Dear colleague,

The heat of a ligand exchange on a metal site follows from two competitions: the metal cation and the proton each choose between the same two anions. For

$$\mathrm{M{-}L + H{-}Z \rightarrow M{-}Z + H{-}L}$$

the seven problems below derive the enthalpy from that idea, work out what it implies for precursor choice and for calorimetry, and apply it to a methyl ligand on aluminium that meets water.

**Conventions.** M is the metal atom together with all bonds that the exchange leaves alone, including bonds to a surface. L and Z are ligands that leave as singly charged anions. All enthalpies are molar, refer to one temperature and one standard pressure, and are positive when heat is absorbed. Gases are ideal. For a ligand X (either L or Z) I write

- $A_X$ for the heterolytic dissociation enthalpy, $\mathrm{M{-}X \rightarrow M^+ + X^-}$;
- $P_X$ for the gas-phase deprotonation enthalpy $\Delta H_\mathrm{acid}(\mathrm{HX})$, $\mathrm{H{-}X \rightarrow H^+ + X^-}$.

A small $P_X$ therefore means a strong gas-phase acid HX, measured by enthalpy. The fragments on the right of each reaction are infinitely far apart.

## Problem 1. One ligand, two cations

Find the enthalpy $B_X$ of the reaction in which a metal cation takes the anion away from a proton,

$$\mathrm{M^+ + H{-}X \rightarrow M{-}X + H^+}.$$

When does this reaction release heat?

**Solution.** Enthalpy is a state function, so any path between the same end states gives the same result. Take two steps. First split the acid, $\mathrm{H{-}X \rightarrow H^+ + X^-}$, at a cost of $P_X$. Then join the anion to the metal cation, $\mathrm{M^+ + X^- \rightarrow M{-}X}$. The second step is the reverse of heterolytic dissociation and contributes $-A_X$. The anion is made in the first step and used up in the second, so

$$B_X = P_X - A_X .$$

Heat is released when $A_X > P_X$, that is, when the anion is bound more strongly by the metal cation than by the proton.

A limiting case checks that the two terms enter with opposite signs. If M is itself a hydrogen atom, then $A_X = P_X$ and $B_X = 0$, as it must be for a reaction whose products are its reactants.

## Problem 2. The exchange enthalpy

Combine two reactions of the kind in Problem 1 to obtain the enthalpy of the full exchange. Then determine what happens to the result if (a) the electrostatic potential at the place where the anions end up is shifted by $\varphi$ in both metal dissociations, and (b) the cation $\mathrm{M^+}$ is left frozen in the geometry it had in each compound.

**Solution.** Write the reaction of Problem 1 for Z, and add its reverse for L:

$$\mathrm{M^+ + H{-}Z \rightarrow M{-}Z + H^+}, \qquad \mathrm{M{-}L + H^+ \rightarrow M^+ + H{-}L}.$$

The bare cations cancel and the sum is the exchange. Its enthalpy is $B_Z - B_L$, or

$$\boxed{\Delta H = A_L - A_Z + P_Z - P_L}$$

In full notation,

$$\Delta H = A(\mathrm{M,L}) - A(\mathrm{M,Z}) + \Delta H_\mathrm{acid}(\mathrm{HZ}) - \Delta H_\mathrm{acid}(\mathrm{HL}).$$

The signs can be read from the bonds. The bonds M–L and H–Z are broken, so $A_L$ and $P_Z$ enter with a plus. The bonds M–Z and H–L are made, so $A_Z$ and $P_L$ enter with a minus. I call $A_L - A_Z$ the metal term and $P_Z - P_L$ the proton term.

(a) An anion of charge $-e$ at potential $\varphi$ carries the additional molar energy $-F\varphi$, where $F$ is the Faraday constant. Both $A_L$ and $A_Z$ change by this amount, and their difference does not change. A common offset of the potential outside a surface thus drops out of the exchange enthalpy, although it alters each dissociation enthalpy.

(b) Let $\lambda_X$ be the enthalpy of the cation frozen in the geometry of M–X, counted from one common reference state of $\mathrm{M^+}$. The frozen dissociation enthalpy is $A_X + \lambda_X$. Inserted in the boxed formula, the frozen values give

$$\Delta H_\mathrm{frozen} = \Delta H + \lambda_L - \lambda_Z .$$

The cancellation is lost unless $\lambda_L = \lambda_Z$. The formula therefore requires the same state of $\mathrm{M^+}$ in both dissociations. Which state is chosen has no influence, since a change of the common reference moves $A_L$ and $A_Z$ equally.

## Problem 3. Ranking ligands for one metal site

You have $N$ candidate ligands for one and the same site M. How many exchange enthalpies must be known to predict those of all pairs? Suppose further that, over the set of ligands, the metal follows the proton linearly,

$$A_X = \alpha + \beta P_X ,$$

with constants $\alpha$ and $\beta$. Which way does the exchange release heat?

**Solution.** For a fixed site, Problem 2 gives $\Delta H(L \rightarrow Z) = B_Z - B_L$. With an intermediate ligand Y,

$$\Delta H(L \rightarrow Z) = (B_Y - B_L) + (B_Z - B_Y) = \Delta H(L \rightarrow Y) + \Delta H(Y \rightarrow Z).$$

Choose one ligand as reference. The $N-1$ exchanges that connect it to the others fix every difference of two $B$ values, and hence all $N(N-1)/2$ pairs. For five ligands, four exchange enthalpies determine ten. The ranking is a ladder: an exchange releases heat when it leads from a higher to a lower $B_X$.

For the linear rule the metal term is $A_L - A_Z = \beta(P_L - P_Z)$. The constant $\alpha$ cancels, and

$$\Delta H = (1-\beta)\,(P_Z - P_L).$$

Three cases follow.

- For $\beta < 1$ the proton discriminates more strongly than the metal, or the metal prefers the opposite order. The exchange releases heat when HZ is the stronger acid, $P_Z < P_L$.
- For $\beta = 1$ the two preferences cancel and the exchange is thermoneutral for every pair.
- For $\beta > 1$ the metal discriminates more strongly in the same order, and the exchange releases heat when HZ is the weaker acid.

Acidity alone thus decides the sign of $\Delta H$ once it is known on which side of 1 the slope lies. For a single pair with $P_L \neq P_Z$ the slope can be computed directly, $\beta = (A_L - A_Z)/(P_L - P_Z)$, and no linear rule for other ligands needs to be assumed.

## Problem 4. The same heat from neutral fragments

Let $D_{MX}$ and $D_{HX}$ be the homolytic bond dissociation enthalpies, in which both fragments are neutral radicals. Let $I_M$ and $I_H$ be the ionization enthalpies of the radical M and of the hydrogen atom, and let $E_X$ be the enthalpy released when the radical X captures an electron. Express $\Delta H$ by the homolytic quantities. Do the metal term and the proton term keep their values?

**Solution.** Heterolytic dissociation can be carried out by breaking the bond homolytically, ionizing the positive partner and attaching the electron to X. Hence

$$A_X = D_{MX} + I_M - E_X, \qquad P_X = D_{HX} + I_H - E_X .$$

The same convention for the enthalpy of the free electron must be used in $I$ and $E$; it then cancels in each line. The two differences become

$$A_L - A_Z = (D_{ML} - D_{MZ}) + (E_Z - E_L),$$

$$P_Z - P_L = (D_{HZ} - D_{HL}) - (E_Z - E_L).$$

The ionization enthalpies have gone from each difference, and the electron affinities go when the two lines are added:

$$\Delta H = D_{ML} + D_{HZ} - D_{MZ} - D_{HL}.$$

The total is the same, but the division is not. Passing from the ionic to the neutral cycle moves the amount $E_Z - E_L$ from one term to the other. A term can change sign in this way. A statement such as "the acidity drives the reaction" therefore belongs to the ionic cycle, and "the strong metal–oxygen bond drives it" belongs to the neutral cycle. The sum $\Delta H$ is what both descriptions share.

## Problem 5. Reactor temperature and error bars

(a) The four enthalpies are known at $T_0$, but the reactor runs at $T$. Find the correction for temperature-independent heat capacities. (b) Let $A_L$ and $A_Z$ have the same standard error $\sigma_A$ and the correlation coefficient $\rho$. Let $P_L$ and $P_Z$ have the standard error $\sigma_P$, independent of each other and of the metal values. Find the standard error of $\Delta H$.

**Solution.** (a) Kirchhoff's law states that a reaction enthalpy at constant pressure changes with temperature at the rate $\Delta C_p$, provided no species changes phase in the interval. Applied to the dissociation of M–L, it adds

$$(C_{M^+} + C_{L^-} - C_{ML})(T - T_0)$$

to $A_L$, and the other three terms change in the same manner. In the boxed combination each ion occurs once with a plus and once with a minus. The heat capacities of all four ions cancel, and

$$\Delta H(T) = \Delta H(T_0) + \Delta C\,(T - T_0),$$

$$\Delta C = C_{MZ} + C_{HL} - C_{ML} - C_{HZ}.$$

Thus no heat capacity of an ion is needed, even though the cycle runs through ions.

(b) The coefficients of $A_L$, $A_Z$, $P_Z$ and $P_L$ are $+1$, $-1$, $+1$ and $-1$. The variance of the metal term is $\sigma_A^2 + \sigma_A^2 - 2\rho\sigma_A^2$, and that of the proton term is $2\sigma_P^2$. Therefore

$$\sigma_{\Delta H} = \sqrt{2\sigma_A^2(1-\rho) + 2\sigma_P^2}.$$

A shared error of the cation is one possible source of a positive correlation. Let the error of each $A_X$ be the sum of a shared part, from the common cation $\mathrm{M^+}$, with variance $\sigma_c^2$, and an independent part with variance $\sigma_u^2$. Then $\sigma_A^2 = \sigma_c^2 + \sigma_u^2$ and $\rho = \sigma_c^2/\sigma_A^2$. It follows that $2\sigma_A^2(1-\rho) = 2\sigma_u^2$: the shared error of the cation leaves no trace in the exchange enthalpy. 

## Problem 6. What the calorimeter sees

A surface carries $n_0$ ligands L per unit area. From time zero it is exposed to HZ at constant pressure, and each ligand reacts once, with the same rate constant $k$. Temperature and total pressure are held constant, the gases enter and leave at the surface temperature, and $\Delta H$ does not depend on coverage. Find the heat released per area up to time $t$, and invert the saturated heat for the metal term.

**Solution.** The number of remaining ligands per area obeys $dn/dt = -kn$, so $n = n_0 e^{-kt}$. Exchanges occur at the rate $k n_0 e^{-kt}$ per area, and each one releases $-\Delta H/N_A$, where $N_A$ is the Avogadro constant. Integration gives

$$q(t) = -\frac{\Delta H}{N_A}\,n_0\int_0^t k e^{-ks}\,ds = -\frac{\Delta H}{N_A}\,n_0\left(1 - e^{-kt}\right).$$

At long times the heat saturates at $q_\infty = -n_0\Delta H/N_A$. The rate constant has dropped out: it governs how fast the signal arrives, while the supply of ligands limits its total. This is the self-limiting property expressed as heat.

With $\Delta H = -N_A q_\infty/n_0$ the boxed formula yields

$$A_Z - A_L = P_Z - P_L + \frac{N_A q_\infty}{n_0}.$$

All terms here refer to the temperature of the measurement. A saturated heat, a ligand count and two gas-phase acidities thus determine how much more strongly the surface cation binds Z than L. They do not determine $A_L$ and $A_Z$ separately.

## Problem 7. Methyl on aluminium exchanged with water

Apply the chain to

$$\mathrm{Al{-}CH_3 + H{-}OH \rightarrow Al{-}OH + CH_4},$$

where Al stands for the aluminium site with its other bonds unchanged. Find the exchange enthalpy at 298.15 K and at 500 K, its standard error, the driving terms in both cycles, and the heat per area in a water pulse of 0.1 s.

**Solution.** Here L is methyl, Z is hydroxyl, HL is methane and HZ is water. I use a model site with the following assumed enthalpies at 298.15 K. The numerical results belong to this model.

| Assumed quantity | Value in kJ/mol |
|---|---|
| $A_L$, aluminium–methyl | 980 |
| $A_Z$, aluminium–hydroxyl | 1015 |
| $P_Z$, water | 1635 |
| $P_L$, methane | 1740 |
| $E_L$, methyl radical | 10 |
| $E_Z$, hydroxyl radical | 175 |

**Exchange enthalpy.** The metal term is $A_L - A_Z =$ −35 kJ/mol and the proton term is $P_Z - P_L =$ −105 kJ/mol. Their sum is

$\Delta H(T_0) =$ −140 kJ/mol.

Both terms are negative. In this model the aluminium cation binds hydroxide more strongly than it binds the methyl anion, while the proton binds hydroxide less strongly. Each cation receives the anion it prefers, and the exchange releases heat on both counts. Had the two acidities been interchanged by mistake, the sum would have been 70 kJ/mol, with the wrong sign.

**Slope.** Problem 3 gives $\beta =$ −0.333 for this pair. It is negative because the metal and the proton have opposite preferences. The factor $1-\beta =$ 1.33 multiplies the proton term and returns the same $\Delta H(T_0)$.

**Temperature.** With an assumed heat-capacity difference $\Delta C =$ 10 J/(mol K), heating from 298.15 K to 500 K adds 2.02 kJ/mol. Hence

$\Delta H(T) =$ −138 kJ/mol,

or −1.43 eV per exchanged methyl.

**Standard error.** Take assumed standard errors of 15 kJ/mol for each metal value and 4 kJ/mol for each acidity, with an assumed correlation $\rho =$ 0.8 between the metal values. Treating $\Delta C$ as fixed, Problem 5 gives $\sigma_{\Delta H} =$ 11.0 kJ/mol. Uncorrelated metal values would give 22.0 kJ/mol. The temperature correction is smaller than the first of these errors, and the heat of exchange is larger than either.

**Break-even.** With the other inputs held fixed, $\Delta H(T)$ vanishes when the aluminium–hydroxyl value at 298.15 K is

$A_L + P_Z - P_L + \Delta C(T-T_0) =$ 877 kJ/mol.

The assumed value lies above this threshold, so the exchange releases heat.

**What drives it?** In the ionic cycle both terms help. In the neutral cycle of Problem 4 the metal term becomes $D_{ML} - D_{MZ} =$ −200 kJ/mol and the hydrogen term becomes $D_{HZ} - D_{HL} =$ 60 kJ/mol. The second has changed sign: breaking the H–OH bond costs more than making the H–CH₃ bond returns, and the gain at aluminium pays the difference. The two accounts add up to the same $\Delta H(T_0)$.

**Heat in the pulse.** Assume 5 methyl ligands per nm² and a rate constant of 50 per second at the water pressure of the pulse. Each methyl consumes one water molecule and leaves one hydroxyl, as the reaction equation requires. The saturated heat at 500 K is

$q_\infty =$ 0.115 mJ/cm².

After 0.1 s the reacted fraction is 0.993, and the released heat is 0.114 mJ/cm². The standard error of $\Delta H$ alone corresponds to 0.00917 mJ/cm² in the predicted saturated heat. A measured $q_\infty$, with the methyl count and the two acidities at 500 K, can be put into the last formula of Problem 6 to obtain $A_Z - A_L$ at 500 K.

All three curves approach the same saturated heat $q_\infty$, and a larger rate constant only brings them there sooner. Plotted is the heat $q(t)$ released per area at 500 K by 5 methyl ligands per nm², for the assumed rate constant of 50 per second and for half and twice that value.

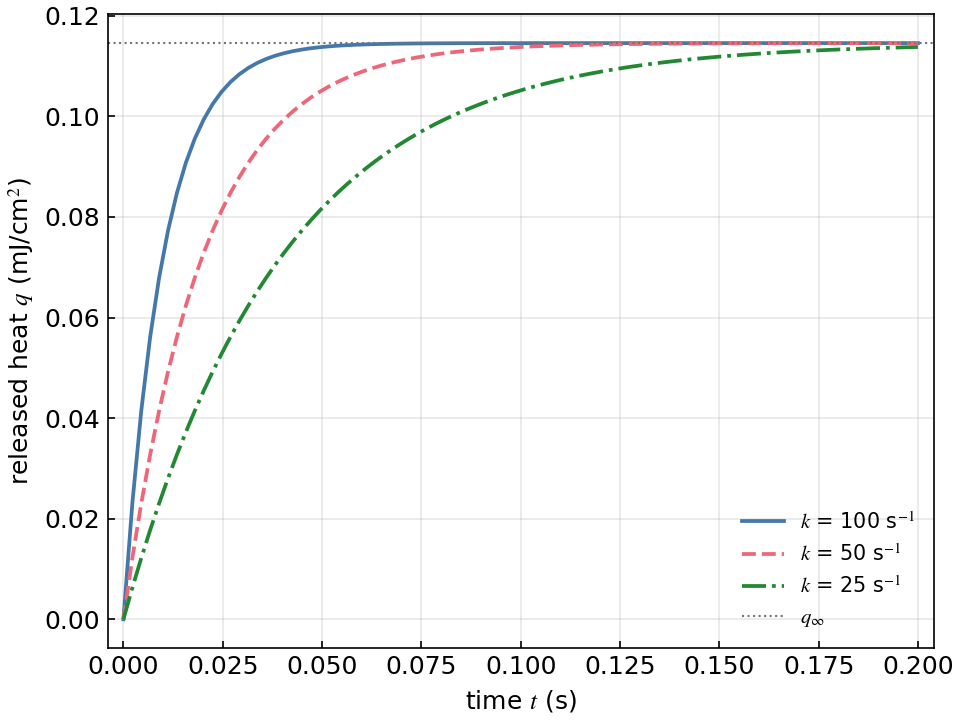

Yours,
the theorist